# Decay of the interface dipole at an edge contact

**Student:** A metal touches a two-dimensional semiconductor along its edge, and an interface dipole pins the band there. Why doesn't the dipole shift the band everywhere in the sheet, as it does behind a wide planar contact?

**Lecturer:** Because the dipole occupies a strip as high as the sheet is thick. To derive the consequence we need a definite model, with these premises.

1. The metal fills $x<0$. Its face is the unbounded plane $x=0$, and everything is uniform along $y$.
2. The region $x>0$, sheet and surroundings alike, is one linear, isotropic dielectric of absolute permittivity $\varepsilon$.
3. The sheet occupies $|z|<a$, with $a=t/2$ and $t$ its thickness.
4. The interface dipole lies on the sheet edge, $|z|<a$, and raises the electrostatic potential by $\Delta V$ on passing outward through it. Its own thickness $d$ tends to zero at fixed $\Delta V$.
5. There is no other charge in $x>0$.

I count the potential $\phi$ from its value just outside the dipole-free part of the face. The elementary charge is $q>0$, so an electron's potential energy changes by $-q\phi$.

## From charges to a potential

**Student:** I object to premise 4 already. A metal is an equipotential, so how can the potential on its face have a step?

**Lecturer:** The step lies outside the metal. Put a charge $\sigma$ per unit area on the strip $x=d$, $|z|<a$. The metal responds with charge of the opposite sign on its face, and $\phi=0$ continues to hold on the plane $x=0$. The potential rises between the face and the charged strip.

For a layer that is wide compared with $d$, Gauss's law gives a field of magnitude $\sigma/\varepsilon$ in the gap, hence a rise $\sigma d/\varepsilon$. I therefore set

$$\Delta V=\frac{\sigma d}{\varepsilon}$$

and hold this product fixed as $d\to0$. The final formula will have to return the value $\Delta V$ just outside the strip.

**Student:** How do you include the metal's response?

**Lecturer:** By an image charge. Cut the charged strip into lines parallel to $y$. The line at height $z'$ carries $\lambda=\sigma\,dz'$ per unit length. By Gauss's law its field is $\lambda/(2\pi\varepsilon r)$, so its potential is $-(\lambda/2\pi\varepsilon)\ln r$ plus a constant. Add an image line $-\lambda$ at $x=-d$ and the same height. With $s=z'-z$, the pair gives

$$d\phi=\frac{\sigma\,dz'}{4\pi\varepsilon}\,\ln\frac{(x+d)^2+s^2}{(x-d)^2+s^2}.$$

At $x=0$ the logarithm vanishes, so the face has $\phi=0$. At large distance the ratio tends to 1, so the potential vanishes there too. The image lies inside the metal and adds no charge to $x>0$. These are the conditions that fix the potential uniquely.

**Student:** Now the thin-dipole limit. The charge density $\sigma$ diverges there. Doesn't the potential diverge with it?

**Lecturer:** The logarithm goes to zero at the matching rate. Write $Q=x^2+s^2+d^2$. Then

$$\ln\frac{Q+2xd}{Q-2xd}=\frac{4xd}{Q}+O(d^3).$$

Insert $\sigma=\varepsilon\Delta V/d$. The factors $d$ and $\varepsilon$ cancel, and the limit is

$$d\phi=\frac{\Delta V}{\pi}\,\frac{x}{x^2+s^2}\,dz'.$$

At fixed $x>0$ we have $Q\ge x^2$, so the remainder vanishes uniformly over the finite strip. The limit may therefore be taken before the integral.

## The integral over the sheet edge

**Lecturer:** Since $z'$ runs from $-a$ to $a$, the variable $s$ runs from $-a-z$ to $a-z$. An antiderivative of $x/(x^2+s^2)$ with respect to $s$ is $\arctan(s/x)$. Hence

$$\phi(x,z)=\frac{\Delta V}{\pi}\left[\arctan\frac{a-z}{x}+\arctan\frac{a+z}{x}\right].$$

**Student:** You promised a check at the strip.

**Lecturer:** Let $x\to0^+$. For $|z|<a$ both arguments tend to $+\infty$, so each arctangent tends to $\pi/2$, and $\phi\to\Delta V$. For $|z|>a$ one argument tends to $+\infty$ and the other to $-\infty$, so the sum vanishes and $\phi\to0$. This is the step that premise 4 demands.

On the mid-plane, $z=0$, the two terms are equal. With $a=t/2$,

$$\boxed{\phi(x,0)=\frac{2\Delta V}{\pi}\arctan\frac{t}{2x}}$$

**Student:** I would have used the potential of a free-standing double layer, which is the step times the subtended angle divided by $2\pi$. The angle here is $2\arctan(t/2x)$, so I get half your result.

**Lecturer:** Your rule holds for a free-standing layer, but the image has to enter the moment. The charge $\sigma$ at $+d$ and its image $-\sigma$ at $-d$ are separated by $2d$. Their moment per area is $2\sigma d$, which is $2\varepsilon\Delta V$. The free-standing layer equivalent to them has a total step of $2\Delta V$, from $-\Delta V$ on one side to $+\Delta V$ on the other. Put $2\Delta V$ into your rule and you recover the boxed result. The side at $-\Delta V$ belongs to the image problem and isn't the potential inside the metal.

**Student:** The permittivity has disappeared. Surely a more polarizable medium screens the dipole better?

**Lecturer:** That depends on what you hold fixed. At fixed charge $\sigma$ and separation $d$, the step $\Delta V=\sigma d/\varepsilon$ falls as $\varepsilon$ rises. Once $\Delta V$ is specified, that reduction is already contained in it. The remaining problem is Laplace's equation with given boundary values, and a uniform $\varepsilon$ drops out of it.

## How fast it falls

**Student:** What does the arctangent say about distance?

**Lecturer:** First, the half-way point. The potential equals $\Delta V/2$ when $\arctan(t/2x)=\pi/4$, which means $x=t/2$. Half of the step is lost within half a sheet thickness.

For the far region, put $u=t/(2x)$ and use

$$\arctan u=\int_0^u\frac{dv}{1+v^2}.$$

For $v>0$ the integrand lies between $1-v^2$ and 1, because $(1-v^2)(1+v^2)=1-v^4<1$. Integration gives

$$u-\frac{u^3}{3}<\arctan u<u .$$

Multiply by $2\Delta V/\pi$, taking $\Delta V>0$:

$$\frac{\Delta V\,t}{\pi x}\left(1-\frac{t^2}{12x^2}\right)<\phi(x,0)<\frac{\Delta V\,t}{\pi x}.$$

For negative $\Delta V$ the same bounds hold for the magnitudes. Thus

$$\phi(x,0)\to\frac{\Delta V\,t}{\pi x}\qquad (x\gg t),$$

and the relative excess of this law is controlled by the bracket.

**Student:** I expected an exponential. A potential that varies along a surface with wave number $k$ decays as $e^{-|k|x}$ away from it.

**Lecturer:** Each Fourier component does decay that way, since $e^{ikz-|k|x}$ satisfies Laplace's equation. But the strip contains a continuum of wave numbers reaching down to zero. Its transform is

$$\int_{-a}^{a}\Delta V\,e^{-ikz}\,dz=\frac{2\Delta V\sin ka}{k}.$$

Recombining the components at $z=0$ gives

$$\phi(x,0)=\frac{2\Delta V}{\pi}\int_0^\infty\frac{\sin ka}{k}\,e^{-kx}\,dk .$$

Call the integral $J(a)$. Then $J(0)=0$ and

$$\frac{dJ}{da}=\int_0^\infty\cos(ka)\,e^{-kx}\,dk=\frac{x}{x^2+a^2},$$

so $J=\arctan(a/x)$. This second route returns the same mid-plane potential. At large $x$ the exponential selects wave numbers of order $1/x$, for which $\sin(ka)/k$ tends to $a$. What remains is $a\int_0^\infty e^{-kx}dk=a/x$, and this produces the inverse-distance law.

**Student:** The sheet has thickness, though. Could the potential survive away from its mid-plane?

**Lecturer:** Differentiate the full solution with respect to $z$:

$$\frac{\partial\phi}{\partial z}=\frac{\Delta V}{\pi}\left[\frac{x}{x^2+(a+z)^2}-\frac{x}{x^2+(a-z)^2}\right].$$

For $z>0$ we have $(a+z)^2>(a-z)^2$, so the bracket is negative. The solution is even in $z$. At each $x>0$ the magnitude of $\phi$ is therefore largest on the mid-plane, and the bound $|\Delta V|\,t/(\pi x)$ covers the whole thickness.

**Student:** Then why does the dipole at a wide planar contact not decay?

**Lecturer:** Let the dipole cover more and more of the face, $a\to\infty$ at fixed $x$. Then $\arctan(a/x)\to\pi/2$ and $\phi\to\Delta V$ at that $x$. A dipole over the entire face shifts the potential of the whole half-space by a constant. The decay at the edge contact comes from the finite height of the strip.

## What this means for pinning

**Student:** A decaying potential is one thing. Pinning means that the barrier ignores the metal's work function. How do you connect the two?

**Lecturer:** Let $W$ be the energy needed to take an electron from the metal's Fermi level $E_F$ to a reference level just outside the dipole-free face. Let $\chi$ be the depth of the sheet's conduction-band edge below the local reference level, and assume that $\chi$ doesn't depend on the metal. In the absence of the dipole, the band edge lies at $W-\chi$ above $E_F$. With the dipole,

$$E_C(x)-E_F=W-\chi-q\,\phi(x,0).$$

Now assume the strongest case, complete pinning at the edge. The barrier at $x\to0^+$ has a fixed value $\Phi_p$ whatever the metal. Since $\phi\to\Delta V$ there,

$$q\Delta V=W-\chi-\Phi_p .$$

The dipole step follows the work function one for one. Substitute this into the band profile and differentiate with respect to $W$ at fixed $x$:

$$S(x)\equiv\frac{\partial(E_C-E_F)}{\partial W}=1-\frac{2}{\pi}\arctan\frac{t}{2x}=\frac{2}{\pi}\arctan\frac{2x}{t}.$$

The last form uses $\arctan u+\arctan(1/u)=\pi/2$ for $u>0$.

**Student:** So $S=0$ means pinned, and $S=1$ means that the band follows the work function in full?

**Lecturer:** Yes. At the contact $S\to0$, which is the assumed pinning. At $x=t/2$ we have $S=1/2$. Far away $S\to1$, with $1-S$ falling as $t/(\pi x)$. Complete pinning at the edge is thus compatible with bands that are not pinned by this dipole farther along the sheet.

**Student:** My sheet may contain ionized dopants. Premise 5 excludes them.

**Lecturer:** Suppose their charge is fixed and doesn't change with $W$. By linearity, they and their images add a potential of their own to the profile. That term vanishes on the face and is independent of $W$, so the edge condition and the derivative $S(x)$ are unchanged. Mobile charge that responds to the potential would require a different equation, and I make no claim about it here.

## Numbers for a monolayer

**Student:** Let me see it for monolayer MoS$_2$.

**Lecturer:** Take the given thickness $t=$ 0.65 nm and an assumed dipole step $\Delta V=$ 0.3 V. Because the step is assumed, the potentials below belong to the model. The half-way point is at $t/2=$ 0.325 nm.

At a distance of 10 nm from the metal, the boxed formula gives

$\phi=$ 6.20 mV.

The far law gives 6.21 mV. By the lower bound derived above, its excess is less than the fraction $t^2/(12x^2)$ of its own value, and this fraction is 0.0352 percent here. The conduction-band edge there is lowered by 6.20 meV relative to its position without the dipole.

**Student:** Is that small in a sense that matters?

**Lecturer:** Compare it with the thermal voltage $V_T=k_BT/q$, which at 300 K is 25.9 mV. The dipole potential at the chosen distance is below it. To find where the two are equal, set $\phi(x_T,0)=V_T$ and solve, which is possible because $V_T<\Delta V$:

$$x_T=\frac{t}{2\tan\!\left(\dfrac{\pi V_T}{2\Delta V}\right)}.$$

The result is $x_T=$ 2.39 nm. Since $\phi$ decreases with $x$, the dipole shifts the band by less than the thermal energy everywhere beyond that distance.

The plot below shows the mid-plane potential and its far law against distance, for $t=$ 0.65 nm, $\Delta V=$ 0.3 V and the thermal voltage at 300 K. Close to the metal the potential levels off towards $\Delta V$, while the far law keeps rising. Farther out the two curves merge, and they have already done so where the potential crosses $V_T$.

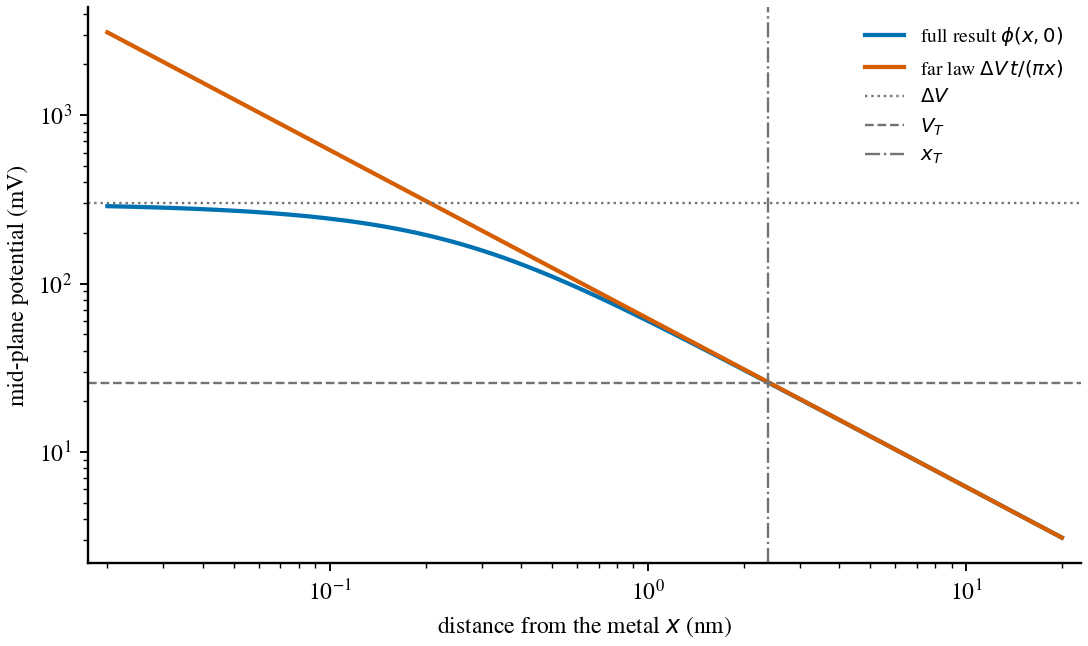

**Student:** And if the edge is completely pinned, how much of a work-function change reaches the band at 10 nm?

**Lecturer:** The fraction is $S=$ 0.979. If two metals differ in work function by an assumed 0.5 eV, their barriers at the edge are equal, while their band edges at that distance differ by 0.490 eV. The dipole fixes the band at the contact, and its hold is lost along the sheet as $t/(\pi x)$.